Hardness-ratio threshold for yield under a softer pad asperity

Comment 1. On "a fully plastic asperity on an elastic film"

The premises are these.

(a) The asperity is fully plastic. It presses on a circle of radius a with uniform normal pressure p = Ha, where Ha is its hardness. There is no friction, so the surface carries no shear traction.
(b) The film is homogeneous and isotropic with Poisson ratio ν, and it fills a half-space. It starts free of stress and is linearly elastic up to first yield.
(c) The film yields by the Tresca criterion, with yield stress Y in uniaxial tension. Its hardness is Hf = 3Y.

Tension counts as positive. The coordinate z points into the film, r is the distance from the axis of the circle, and φ is the angle about that axis. From here to Comment 7, lengths are in units of a and stresses in units of p.

In uniaxial tension at the stress Y, the largest shear stress is Y/2. The Tresca criterion therefore forbids any elastic state in which the shear stress on some plane exceeds Y/2. The task is to find how large a shear stress the pressure p produces.

Comment 2. On "the stresses in the half-space are known"

They can be built from one mode. Let G be the shear modulus, k > 0 a wavenumber, and J0, J1 Bessel functions. Take the displacements

2G u_z = [(2 − 2ν + kz)/k] e^(−kz) J0(kr)
2G u_r = −[(1 − 2ν − kz)/k] e^(−kz) J1(kr)

The sum of the normal strains, times 2G, is −2(1 − 2ν) e^(−kz) J0(kr). Hooke's law adds ν/(1 − 2ν) times this sum to 2G times each normal strain. The stresses are then

σz = −(1 + kz) e^(−kz) J0(kr)
σr = −(1 − kz) e^(−kz) J0(kr) + (1 − 2ν − kz) e^(−kz) J1(kr)/(kr)
σφ = −2ν e^(−kz) J0(kr) − (1 − 2ν − kz) e^(−kz) J1(kr)/(kr)
τrz = −kz e^(−kz) J1(kr)

Substitution confirms both equations of equilibrium:

∂σr/∂r + ∂τrz/∂z + (σr − σφ)/r = 0
∂τrz/∂r + τrz/r + ∂σz/∂z = 0

At z = 0 the mode has τrz = 0 and σz = −J0(kr). It is the response to the frictionless pressure J0(kr).

Comment 3. On "superpose to obtain the uniform pressure"

The Weber–Schafheitlin integral ∫₀^∞ J1(k) J0(kr) dk equals 1 for r < 1 and 0 for r > 1. Weighting each mode with J1(k) and integrating over k therefore gives the required surface pressure. Define

W(r,z) = ∫₀^∞ J1(k) J0(kr) e^(−kz) dk
g(r,z) = (1/r) ∫₀^∞ J1(k) J1(kr) (1 − 2ν − kz) e^(−kz) dk/k

A factor k under the integral of W comes from −∂/∂z, and ∂J0(kr)/∂r = −k J1(kr). The stresses in the film become

σz = −W + z ∂W/∂z
σr = −W − z ∂W/∂z + g
σφ = −2νW − g
τrz = z ∂W/∂r

The function W has a geometrical meaning. It is harmonic and bounded, it vanishes far away, and its surface value is 1 on the loaded disc and 0 outside. The Poisson integral for the half-space then gives W = Ω/(2π), where Ω is the solid angle that the disc subtends at the point (r,z).

Comment 4. On "the largest shear stress on the axis"

On the axis put t = z/√(1 + z²), which runs from 0 at the surface to 1 at infinite depth. The disc subtends the solid angle 2π(1 − t), so W = 1 − t. Since z dt/dz = t(1 − t²), we have z ∂W/∂z = −t + t³.

For r → 0, J1(kr)/r tends to k/2. Hence

g = ½[(1 − 2ν)W + z ∂W/∂z] = ½[(1 − 2ν)(1 − t) − t + t³]

Insertion into Comment 3 gives

σz = −(1 − t³)
σr = σφ = −(½ + ν) + (1 + ν)t − ½t³
σr − σz = ½ − ν + (1 + ν)t − (3/2)t³

By symmetry these are principal stresses, and the largest shear stress is half the magnitude of their difference. The derivative of the difference with respect to t vanishes at t² = 2(1 + ν)/9. The second derivative, −9t, is negative there, so this is the maximum. Its value gives the largest shear stress on the axis:

S_axis = ½[½ − ν + (2√2/9)(1 + ν)^(3/2)]

For ν = 0.3 this is 0.3329, in units of p. Setting S_axis p = Y/2 and Hf = 3Y gives the ratio p/Hf = 1/(6 S_axis) = 0.5006.

This value alone does not settle the matter, because the axis is one line in the film. The pressure jumps at the rim of the contact, and the shear stress there has to be found too.

Comment 5. On "the stress close to the rim"

Take a point at a small distance s from the rim, with

r = 1 + s cos θ, z = s sin θ

The angle θ runs from 0 on the free surface outside the contact to π on the loaded surface inside it. As s → 0 the disc looks like a half-plane. Seen from the point, this half-plane fills a lune of angle θ, whose solid angle is 2θ. Hence W → θ/π.

The derivatives need more care, since they grow as s → 0. By the Biot–Savart law, the gradient of Ω has the form of the magnetic field of a current along the rim. Close to the rim, that is the field of a straight line, proportional to 1/s, plus a remainder that grows no faster than ln(1/s). The stresses contain the gradient multiplied by z = s sin θ, and s ln(1/s) tends to 0. The derivatives may therefore be taken from W = θ/π:

z ∂W/∂z → sin θ cos θ/π
z ∂W/∂r → −sin²θ/π

In g, the part without the factor kz tends to (1 − 2ν) ∫₀^∞ J1(k)² dk/k = (1 − 2ν)/2, because the integrand falls off as 1/k² at large k. The part with the factor kz is z times an integral that grows no faster than ln(1/z), so it tends to 0. With b = (1 − 2ν)/2 the stresses near the rim are

σz = −θ/π + sin θ cos θ/π
σr = −θ/π − sin θ cos θ/π + b
σφ = −2νθ/π − b
τrz = −sin²θ/π

They depend on the direction θ in which the rim is approached, and they remain finite.

Comment 6. On "the largest shear stress near the rim"

In the r–z plane the largest shear stress is √(u² + v²), where

u = (σr − σz)/2 = b/2 − sin 2θ/(2π)
v = τrz = −1/(2π) + cos 2θ/(2π)

As θ runs from 0 to π, the point (u, v) goes once round a circle of radius 1/(2π) centred at (b/2, −1/(2π)). The greatest distance from the origin to a point of this circle is the distance to the centre plus the radius. So

S = (1/(2π)) [1 + √(1 + π²(1 − 2ν)²/4)]

The maximum lies on the line from the origin through the centre. This gives

θ = π/2 + ½ arctan(πb)

For ν < ½ this exceeds π/2, so the direction points beneath the loaded side of the rim. For ν = 0.3 the angle is 106 degrees and S = 0.3471.

The Tresca criterion also involves σφ. The mean of the two principal stresses in the r–z plane is −θ/π + b/2. It differs from σφ by 3b/2 − 2bθ/π, whose magnitude is at most 3b/2. The shear stresses that involve σφ are therefore at most ½(3b/2 + S). For ν = 0.3, 3b/2 = 0.300 is smaller than S, so these shear stresses are smaller than S as well. Thus S is the largest shear stress near the rim on any plane.

It also exceeds S_axis = 0.3329. Of the two places examined, the rim is the one that sets the lower threshold.

Comment 7. On "yield starts once the ratio exceeds about one half"

Restore the units. Suppose that the film remained elastic everywhere under p = Ha. The shear stress would then come as close to S Ha as desired at points near enough to the rim. If S Ha > Y/2, some of these points would carry more than Y/2, which the Tresca criterion forbids. The supposition fails, and the film has yielded. With Y = Hf/3 the condition reads

Ha/Hf > 1/(6·S) = (π/3) / [1 + √(1 + π²(1 − 2ν)²/4)]

For ν = 0.3 the right-hand side is 0.480, or about one half.

This is a sufficient condition. If some point between the axis and the rim carried a larger shear stress than S Ha, yield would begin at a smaller ratio still. It could not be postponed to a larger one.

The argument uses the elastic field to show that a fully elastic state is impossible. It does not use that field to describe the film after yield, so it does not give the size of the plastic zone.

Comment 8. On "a softer body can damage a harder one"

Damage here means plastic strain in the film. The asperity is softer when Ha/Hf < 1. The threshold rises with ν, because S falls as ν grows, and at ν = ½ it reaches π/6 = 0.524. For every ν from 0 to ½ it therefore lies below 1. Between the threshold and 1 there is a range of ratios in which the softer body makes the harder one yield.

The threshold set by the rim stays close to one half, rising from 0.480 at ν = 0.3 to 0.524 at ν = ½, and it lies below the ratio that the axis alone would give. Both ratios are plotted against ν, with Hf = 3Y held fixed. The range starts at ν = 0.3 because from there up to ½ the quantity 3b/2 of Comment 6 is smaller than S, so that S is the largest shear stress near the rim on any plane.

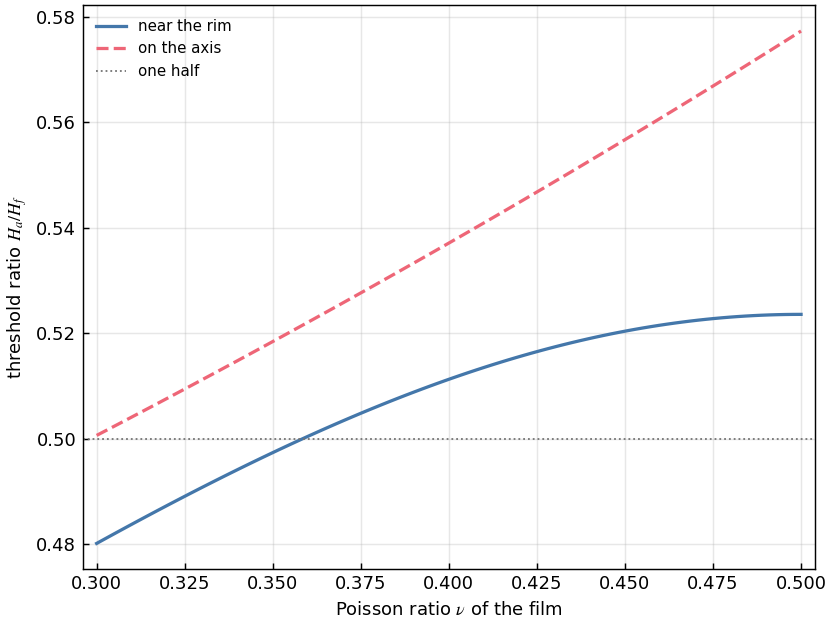

The reason is that the two bodies are judged at different stages of plastic flow. The hardness Hf = 3Y is the pressure of a fully developed plastic indentation. For ν = 0.3, first yield near the rim needs no more than p = Y/(2·S) = 1.44 Y. A fully plastic asperity can supply this smaller pressure while its own hardness stays below 3Y.

The radius a has dropped out of the condition. Under the stated premises a larger asperity carries a larger force πa²Ha, but the threshold ratio is the same.

For scratching, the contact has to move. In slow frictionless sliding, where inertia is left out, the asperity applies the same pressure and no shear traction at each new position. Wherever it meets film that is free of residual stress, the condition of Comment 7 applies unchanged. The ratio is thus a threshold for plastic damage along the path, and it does not predict the depth of a groove.

Comment 9. On "polyurethane on annealed copper": a numerical illustration

The model film is an untextured copper polycrystal. Its Poisson ratio follows from the elastic constants of the crystal at room temperature, C11 = 168.3 GPa, C12 = 121.2 GPa and C44 = 75.7 GPa (compiled values, Blaschke). The bulk modulus is

K = (C11 + 2C12)/3 = 136.9 GPa

The Voigt and Reuss averages of the shear modulus are

G_V = (C11 − C12 + 3C44)/5 = 54.84 GPa
G_R = 5(C11 − C12)C44/[4C44 + 3(C11 − C12)] = 40.14 GPa

The model takes their mean, the Hill average G = 47.49 GPa. Then

ν = ½[1 − G/(K + G/3)] = 0.345

With this ν, Comment 6 gives S = 0.3363, and Comment 7 gives the threshold ratio 1/(6·S) = 0.496.

The yield stress of the annealed film is assumed to be Y = 60 MPa, so that Hf = 3Y = 180 MPa. The hardness of the polyurethane asperity is assumed to be Ha = 100 MPa. The threshold asperity hardness for this film is

Hf/(6·S) = 89.2 MPa

The assumed asperity lies above it, with Ha/Hf = 0.556. As a direct check, an elastic film would carry a shear stress approaching S Ha = 33.6 MPa near the rim, while the Tresca limit is Y/2 = 30 MPa. The limit is exceeded, so in this model the softer asperity makes the harder film yield.